\textbf{Question.} Equiprobable coherent pulses $|\pm\alpha\rangle$ with $|\alpha|^2=5$ cross $L=50$~km of a model fibre with pure loss, assumed to be $a=0.2$~dB/km. They must be identified without error, with inconclusive outcomes allowed. Predict, then calculate, how the minimum failure probability $Q$ responds when, separately:
(a) the fibre is lengthened by $\Delta L=15$~km;
(b) the prior $p_+$ of $|\alpha\rangle$ becomes 0.8;
(c) it becomes 0.95;
(d) $|-\alpha\rangle$ is replaced by $|i\alpha\rangle$.
Assume ideal detectors, beam splitters and displacements, readjusted after each change.

\textbf{Solution.} The received states are coherent, with amplitudes $\beta_\pm=\pm\sqrt{\eta}\,\alpha$ and $\eta=10^{-aL/10}$. Their overlap is
\begin{equation}
s=|\langle\beta_+|\beta_-\rangle|=e^{-d/2},\qquad d=|\beta_+-\beta_-|^2 .
\end{equation}
Take positive measurement operators with $E_++E_-+E_0=1$, where $E_0$ is inconclusive. Absence of errors requires $E_\pm|\beta_\mp\rangle=0$, so $s=|\langle\beta_+|E_0|\beta_-\rangle|$. By the Cauchy--Schwarz inequality, the failure probabilities $q_\pm=\langle\beta_\pm|E_0|\beta_\pm\rangle\le1$ obey $q_+q_-\ge s^2$.

For priors $p_+\ge p_-=1-p_+$, minimise the convex function $p_+q_++p_-s^2/q_+$ on $s^2\le q_+\le1$. The minimum lies at $q_+=s\sqrt{p_-/p_+}$ if this is in range, and otherwise at $q_+=s^2$:
\begin{equation}\label{eq:limit}
Q=\begin{cases}
2\sqrt{p_+p_-}\,s, & s\le\sqrt{p_-/p_+},\\
p_-+p_+s^2, & s>\sqrt{p_-/p_+}.
\end{cases}
\end{equation}
This Jaeger--Shimony result reduces to the Ivanovic--Dieks--Peres limit $Q=s$ for equal priors.

A nulling receiver attains it. A beam splitter sends an intensity fraction $T$ into an arm where a displacement turns the $\beta_-$ pulse into vacuum, so that a click there identifies $\beta_+$. The other arm nulls $\beta_+$. The no-click probabilities $q_+=e^{-Td}$ and $q_-=e^{-(1-T)d}$ satisfy $q_+q_-=s^2$, and the optimum is
\begin{equation}\label{eq:split}
T=\min\left[1,\ \frac12+\frac{\ln(p_+/p_-)}{2d}\right].
\end{equation}
Initially $d=4\eta|\alpha|^2=2$, $T=1/2$ and $Q_0=s=0.368$.

\textbf{(a) Longer fibre.} \emph{Prediction.} Loss draws both states towards the vacuum, so failure rises. The extra 3.0~dB roughly halves $d$, taking $Q$ to about $\sqrt{Q_0}$.

\emph{Calculation.} The factor multiplying $d$ is $g=10^{-a\Delta L/10}=0.501$, so
\begin{equation}
Q=Q_0^{\,g}=0.606.
\end{equation}

\textbf{(b) Moderate bias.} \emph{Prediction.} Keeping $T=1/2$ gives $Q_0$ for any priors; sending more light to the arm that identifies the likelier pulse lowers the failure. Since $2\sqrt{p_+p_-}=\sqrt{1-(p_+-p_-)^2}$, the relative decrease is $(p_+-p_-)^2/2$ to leading order, here 18\%.

\emph{Calculation.} Because $s<\sqrt{p_-/p_+}=0.500$, the first branch of \eqref{eq:limit} applies. It gives $Q=0.294$, a decrease of 20\%, at $T=0.847$.

\textbf{(c) Strong bias.} \emph{Prediction.} By \eqref{eq:split}, $T$ reaches 1 at $p_+=1/(1+s^2)=0.881$. Beyond this prior the receiver gives up identifying the rarer pulse, and $Q$ falls linearly with $p_+$. It must therefore lie between $2s^2/(1+s^2)=0.238$ and $s^2=0.135$.

\emph{Calculation.} The second branch gives
\begin{equation}
Q=p_-+p_+s^2=0.179.
\end{equation}
The first branch would give the smaller value 0.160, but would require the impossible probability $q_-=s\sqrt{p_+/p_-}=1.60$.

\textbf{(d) Quadrature pulses.} \emph{Prediction.} The amplitudes move closer at unchanged photon number, so failure rises. Their squared separation halves, so the effect nearly equals that in (a).

\emph{Calculation.} Now $d=|1-i|^2\eta|\alpha|^2=2\eta|\alpha|^2$, and
\begin{equation}
Q=\sqrt{Q_0}=0.607.
\end{equation}
The phase change costs as much as $(10/a)\log_{10}2=15.05$~km of extra fibre.

The minimum failure probability $Q$ is plotted against the prior $p_+$ for the pulses $|\pm\alpha\rangle$ with $|\alpha|^2=5$, after 50~km and after 65~km of fibre. For the original fibre it starts flat at $Q_0$ and becomes a straight line ending at $s^2$ once $T$ reaches 1 at $p_+=0.881$; beyond this prior the first branch alone falls towards zero but cannot be attained. The longer fibre, whose overlap nearly equals that in (d), fails more often at every prior and enters the linear regime earlier, at $p_+=0.732$.

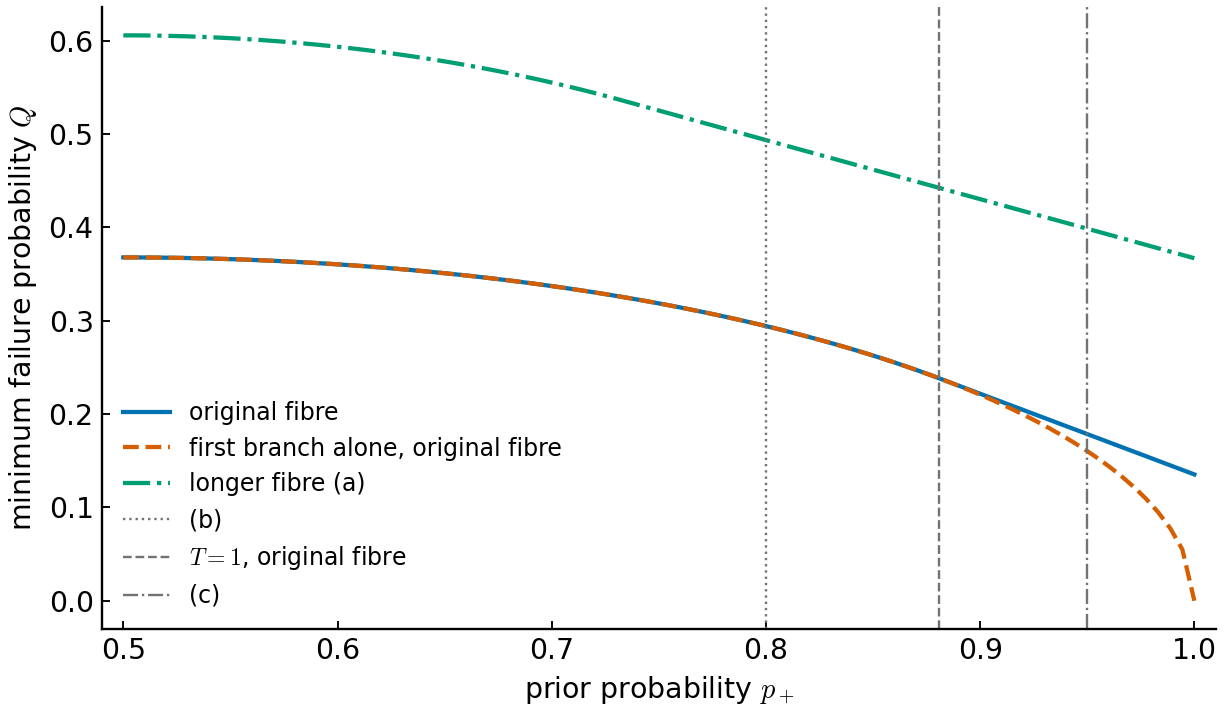

